# Counting bound states by cutting a T

An electron moves in the cross-section of a T-shaped wire with hard walls and a parabolic band. Bar and stem have the same width $W$, and $E_1$ is the ground energy of a single well of that width. A mode-matching calculation found the level in the middle column of panel (b).

The outer columns belong to the junction square alone. "Walled up" means that the wave vanishes on the three openings. "Cut free" means that the wave may jump there, so that square and arms become independent.

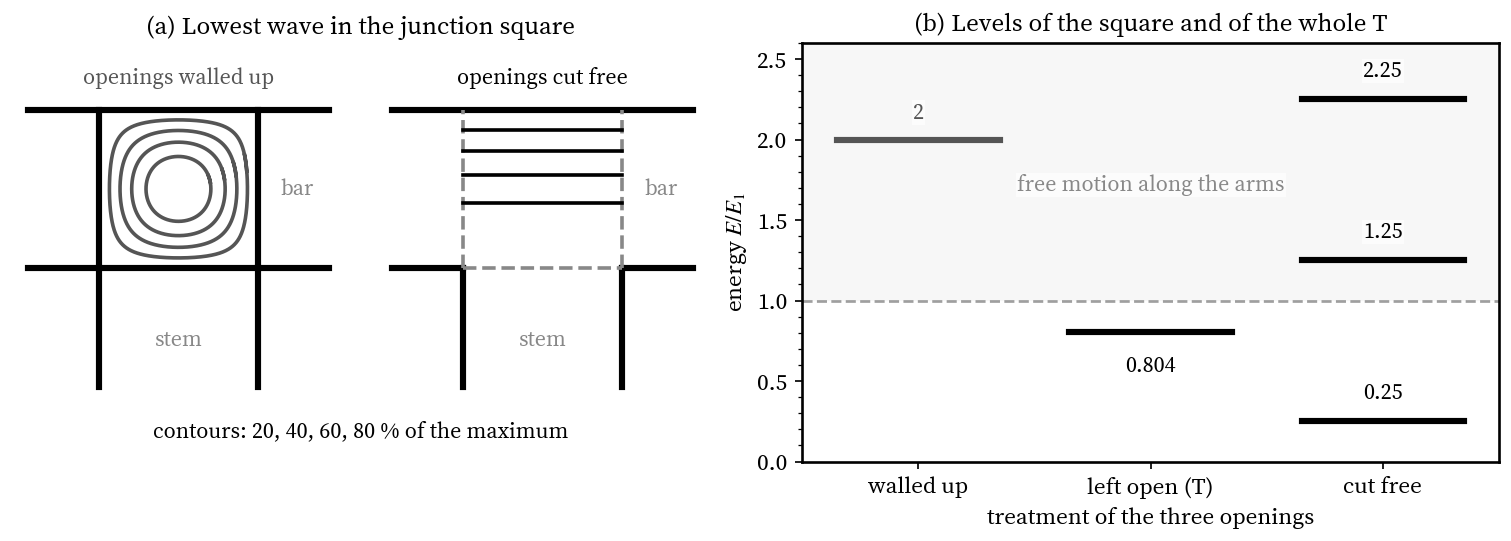

## Questions

1. Could the calculation have missed a second bound state between the level it found and the continuum edge?
2. Which symmetry must a bound state have under reflection in the midline of the stem?
3. The stem is now widened to $aW$, with the bar unchanged. From what value of $a$ does the cut rule out every bound state?

## Solution

**1.** Allowing jumps enlarges the set of trial functions. By the min–max principle, the $n$th level of the T therefore lies no lower than the $n$th level of the cut system. The severed arms still have two facing walls, so they contribute nothing below $E_1$. Only the square counts: in the right-hand column, a single bar lies below the dashed line. A second bound state is excluded, however close to the edge one looks.

The walled-up square can't settle this. Walls raise levels, so its bar is an upper bound, and it lies inside the continuum.

**2.** Identify the cut-free waves from panel (a). The contours run straight across, so the lowest wave doesn't vary with $x$. Vertically, the 80 % line lies about 0.41 of the way up from the stem opening, and $\cos(0.41\,\pi/2)\approx0.80$. This is a quarter wave, flat at the opening and zero at the top wall, with energy $(1/2)^2E_1$.

The next bar is higher by exactly $E_1$, the price of one half wave across the square. With zero slope at both sides, that wave has its node on the midline and is odd. It is the lowest odd level of the square, and it already lies above the edge. Since reflection symmetry survives the cut, min–max applies to the odd waves separately: none can be bound. The bound state is even.

**3.** Stretch the right-hand drawing in (a) sideways. Its contours stay horizontal at the same heights, so the lowest junction level stays where it is. The continuum edge, however, is now set by the wider stem and falls to $E_1/a^2$. It meets the junction level when

$$\frac{1}{a^2}=\frac14,\qquad a=2.$$

For $a\ge2$, no piece of the cut system has a level below the edge, and rejoining the pieces can't create one. A stem at least twice as wide as the bar therefore binds nothing at this junction. Because the cut gives only a lower bound on the energy, the bound state may disappear at a smaller $a$.